# Critical scan speed for film pulling at a receding contact line

## Statement

A liquid of surface tension $\gamma$ and viscosity $\eta$ is held under a fixed lens head, and a flat solid moves beneath it at the scan speed $V$. At the edge where the solid leaves the liquid, the contact line recedes over the solid. Let $\theta_r$ be the static receding angle and $\theta$ the dynamic contact angle, both measured through the liquid and expressed in radians. In the de Gennes wedge model, defined by premises P1 to P5 below, the following results hold.

**(a)** A contact line with angle $\theta$, where $0<\theta<\theta_r$, recedes relative to the solid at the speed

$$U(\theta)=\frac{\gamma}{6\eta\Lambda}\,\theta\left(\theta_r^2-\theta^2\right),\qquad \Lambda=\ln\frac{L}{l}, \tag{1}$$

where $L$ and $l$ are the outer and inner cutoff lengths of the wedge.

**(b)** No steady contact line exists above the critical speed $V_c$. At that speed the dynamic angle has the nonzero value $\theta_c$:

$$V_c=\frac{\gamma\,\theta_r^3}{9\sqrt3\,\eta\,\ln(L/l)},\qquad \theta_c=\frac{\theta_r}{\sqrt3}. \tag{2}$$

**(c)** For $0<V<V_c$ there are two steady angles. The one above $\theta_c$ is stable and the one below it is unstable.

**(d)** For $V>V_c$ the contact line falls behind the head at a rate of at least $V-V_c$, so that liquid is drawn out along the solid. This regime is called film pulling.

## Premises and conventions

The contact line is straight and perpendicular to the motion. Forces, fluxes and powers are given per unit length of the line. The flow is described in the frame of the contact line, which lies at $x=0$. The $x$ axis runs along the solid into the liquid, and $z$ is the height above the solid. In this frame the solid has the velocity $-U$ along $x$, with $U>0$ for a receding line. A steady line is at rest relative to the head, so it has $U=V$.

**P1. Liquid.** The liquid is incompressible, Newtonian and nonvolatile, with uniform $\gamma$ and $\eta$. Inertia and gravity are omitted. The liquid does not slip on the solid, and the gas exerts no shear stress on it. A steady receding line leaves the solid dry behind it.

**P2. Wedge.** Near the line the liquid has the thickness $h(x)=\theta x$, with $0<\theta<\theta_r\ll1$. This flat shape is prescribed and takes the place of the normal-stress condition at the free surface. The flow is treated to leading order in the slope, which is the lubrication approximation.

**P3. Dissipation.** Viscous dissipation is counted in the range $l\le x\le L$. The cutoffs satisfy $0<l\ll L$ and do not depend on speed or angle.

**P4. Power balance.** A receding line meets a constant pinning force $f_p\ge0$. The power delivered by the capillary force, less the power spent against pinning, equals the viscous dissipation in the wedge.

**P5. Slow response.** Let $X$ be the distance by which the contact line trails the head. The angle is a smooth function of $X$ with $d\theta/dX<0$, so that stretching the meniscus flattens it. When $X$ changes, the steady relation between $U$ and $\theta$ holds at each instant.

Results (a) and (b), and the existence of the two steady angles, rest on P1 to P4. The stability statement and result (d) also use P5.

## Proof

### Step 1. Flow in the wedge

In the lubrication approximation the Stokes equations state that the pressure $p$ is independent of $z$ and that the velocity $u$ along $x$ obeys

$$\eta\,\frac{\partial^2u}{\partial z^2}=\frac{dp}{dx}.$$

By P1 the boundary conditions are $u=-U$ at $z=0$ and $\partial u/\partial z=0$ at $z=h$. Integrating twice gives

$$u=-U+\frac{1}{2\eta}\frac{dp}{dx}\left(z^2-2hz\right).$$

The volume flux through a cross section is therefore

$$q=\int_0^h u\,dz=-Uh-\frac{h^3}{3\eta}\frac{dp}{dx}.$$

In a steady state, conservation of volume makes $q$ independent of $x$. No liquid passes the contact line, so $q=0$. This fixes the pressure gradient and, with it, the velocity profile:

$$\frac{dp}{dx}=-\frac{3\eta U}{h^2},\qquad u=U\left(-1+\frac{3z}{h}-\frac{3z^2}{2h^2}\right). \tag{3}$$

The solid thus drags the lower layers towards the contact line. The pressure gradient returns the same flux through the upper layers, and the free surface moves away from the line at the speed $U/2$.

### Step 2. Viscous dissipation

To leading order in the slope, the power dissipated per unit volume is $\eta(\partial u/\partial z)^2$. Equation (3) gives the shear rate

$$\frac{\partial u}{\partial z}=\frac{3U}{h}\left(1-\frac zh\right),$$

so the power dissipated per unit area of the solid is

$$\int_0^h\eta\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{9\eta U^2}{h^2}\cdot\frac h3=\frac{3\eta U^2}{h}.$$

Inserting $h=\theta x$ and integrating over the range set by P3 yields

$$D=\int_l^L\frac{3\eta U^2}{\theta x}\,dx=\frac{3\eta\Lambda}{\theta}\,U^2. \tag{4}$$

The integral diverges logarithmically as $l\to0$ or $L\to\infty$, which is why both cutoffs are needed. The viscous drag on the line is $D/U=3\eta\Lambda U/\theta$. At a fixed speed it grows as the wedge becomes thinner.

### Step 3. Driving force

Give the contact line a virtual displacement $d\xi$ towards the liquid, holding fixed a point of the free surface at horizontal distance $b$ and height $H$. The free surface between the line and that point has the length $\sqrt{b^2+H^2}$, whose derivative with respect to $b$ is $\cos\theta$. The displacement reduces $b$ by $d\xi$ and so shortens the free surface by $\cos\theta\,d\xi$.

The same displacement replaces a strip $d\xi$ of solid–liquid interface, of free energy $\gamma_{SL}$ per area, by solid–gas interface, of free energy $\gamma_{SG}$ per area. After the work $f_p\,d\xi$ against pinning is subtracted, the work available is $F\,d\xi$, with

$$F=\gamma\cos\theta+\gamma_{SL}-\gamma_{SG}-f_p.$$

The static receding angle is by definition the angle at which the line is on the point of receding, so $F=0$ at $\theta=\theta_r$. This condition gives $\gamma_{SG}-\gamma_{SL}+f_p=\gamma\cos\theta_r$, and hence

$$F=\gamma\left(\cos\theta-\cos\theta_r\right)=\gamma\int_\theta^{\theta_r}\sin t\,dt.$$

The force is positive for $\theta<\theta_r$. To leading order in the angles, $\sin t$ is replaced by $t$:

$$F=\frac{\gamma}{2}\left(\theta_r^2-\theta^2\right). \tag{5}$$

The effect of this replacement can be bounded. Because $\sin t/t$ decreases on $0<t<\pi/2$, the integrand lies between $t\sin\theta_r/\theta_r$ and $t$. The unexpanded force therefore lies between $\sin\theta_r/\theta_r$ times the value (5) and that value itself.

### Step 4. Relation between speed and angle

Premise P4 reads $FU=D$. Substituting (4) and (5) and dividing by $U>0$ gives

$$\frac{\gamma}{2}\left(\theta_r^2-\theta^2\right)=\frac{3\eta\Lambda}{\theta}\,U.$$

Solving for $U$ gives (1), which proves (a). The speed tends to zero at both ends of the range of angles. As $\theta\to\theta_r$ the driving force vanishes. As $\theta\to0$ the force tends to the finite value $\gamma\theta_r^2/2$, while the drag coefficient $3\eta\Lambda/\theta$ diverges.

### Step 5. The largest speed

Differentiating (1) gives

$$\frac{dU}{d\theta}=\frac{\gamma}{6\eta\Lambda}\left(\theta_r^2-3\theta^2\right). \tag{6}$$

This is positive below $\theta_c=\theta_r/\sqrt3$ and negative above it. The maximum of $U$ on $0<\theta<\theta_r$ is therefore

$$U(\theta_c)=\frac{\gamma}{6\eta\Lambda}\cdot\frac{\theta_r}{\sqrt3}\cdot\frac{2\theta_r^2}{3}=\frac{\gamma\theta_r^3}{9\sqrt3\,\eta\Lambda}=V_c.$$

A steady line requires $U(\theta)=V$, and this equation has no solution for $V>V_c$. That proves (b).

In terms of the capillary number $\mathrm{Ca}=\eta V/\gamma$, the threshold and the driving force (5) at the threshold are

$$\mathrm{Ca}_c=\frac{\theta_r^3}{9\sqrt3\,\Lambda},\qquad F_c=\frac{\gamma\theta_r^2}{3}. \tag{7}$$

At each angle $U$ is proportional to $F$, so the bound of Step 3 carries over to the maximum. With the unexpanded force and the same dissipation (4), the largest speed lies between $V_c\sin\theta_r/\theta_r$ and $V_c$.

### Step 6. The two steady angles

Put $s=\theta/\theta_r$ and $v=V/V_c$. By (1) and (2), the steady condition $U=V$ becomes the cubic equation

$$v=\frac{3\sqrt3}{2}\,s\left(1-s^2\right).$$

Substitute $s=(2/\sqrt3)\cos\varphi$, so that $0<s<1$ corresponds to $\pi/6<\varphi<\pi/2$. The identity $\cos3\varphi=4\cos^3\varphi-3\cos\varphi$ reduces the cubic to $v=-\cos3\varphi$.

For $0<v<1$ this equation has two solutions in the allowed range, $3\varphi=\pi\mp w$, where $w=\arccos v$ lies between $0$ and $\pi/2$. Expanding $\cos(\pi/3\mp w/3)$ gives

$$\theta_\pm=\theta_r\left(\frac{1}{\sqrt3}\cos\frac w3\pm\sin\frac w3\right),\qquad w=\arccos\frac{V}{V_c}. \tag{8}$$

Since $U$ rises up to $\theta_c$ and falls beyond it, the roots satisfy $\theta_-<\theta_c<\theta_+$. As $V\to0$, $w\to\pi/2$, so that $\theta_+\to\theta_r$ and $\theta_-\to0$. As $V\to V_c$, $w\to0$ and the two roots merge at $\theta_c$.

### Step 7. Stability and film pulling

The solid carries the contact line away from the head at the speed $V$, and the line moves back over the solid at the speed $U$. By P5,

$$\frac{dX}{dt}=V-U\big(\theta(X)\big). \tag{9}$$

A small displacement $\delta X$ from a steady position obeys the linearised equation

$$\frac{d\,\delta X}{dt}=-\frac{dU}{d\theta}\,\frac{d\theta}{dX}\,\delta X.$$

Because $d\theta/dX<0$, the growth rate has the sign of $dU/d\theta$. By (6) it is negative at $\theta_+$: a line that falls behind recedes faster and catches up. It is positive at $\theta_-$: a line that falls behind recedes more slowly and falls further behind. Together with Step 6 this proves (c).

The scan speed $V$ sets the two steady angles (8), which are plotted as $\theta/\theta_r$ against $V/V_c$, a form that is the same for all values of $\gamma$, $\eta$, $\Lambda$ and $\theta_r$. As the speed rises, the stable angle $\theta_+$ falls from $\theta_r$ and the unstable angle $\theta_-$ climbs from zero. The two branches meet with a vertical tangent at $V=V_c$, so the steady state ends at the nonzero angle $\theta_c=\theta_r/\sqrt3$.

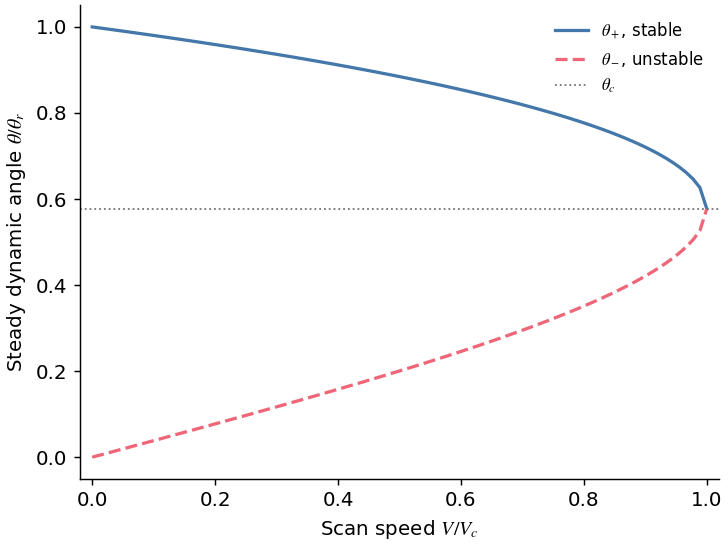

For $V>V_c$, inserting $U\le V_c$ in (9) and integrating over time gives

$$X(t)-X(0)\ge\left(V-V_c\right)t \tag{10}$$

for as long as the premises hold. The liquid extends from the head to the contact line, so the wetted length behind the head grows at least at this rate. That proves (d).

## Numerical illustration

Take a model of water on bare oxidised silicon with a given receding angle of 15°, that is, $\theta_r$ = 0.262 rad. The remaining parameters are assumed round values: $\gamma$ = 0.07 N/m, $\eta$ = 0.001 Pa s, $L$ = 0.1 mm and $l$ = 1 nm. The results below are those of this model.

| Quantity | Equation | Value |
|---|---|---|
| Logarithmic factor $\Lambda$ | (1) | 11.5 |
| Critical dynamic angle $\theta_c$ | (2) | 8.66° |
| Critical capillary number $\mathrm{Ca}_c$ | (7) | 1.00 × 10⁻⁴ |
| Driving force at the threshold $F_c$ | (7) | 0.00160 N/m |
| Critical scan speed $V_c$ | (2) | 7.00 mm/s |

By the bound of Step 5, keeping the cosines in the driving force would lower $V_c$ by at most 1.14 %.

A scan at 5 mm/s is below the threshold, with $V/V_c$ = 0.714. Equation (8) gives a stable steady angle of 12.2° and an unstable one of 4.54°.

A scan at 100 mm/s is 14.3 times the critical speed, and no steady contact line exists. By (10), liquid is pulled out behind the head over a length that grows by at least 93.0 mm each second.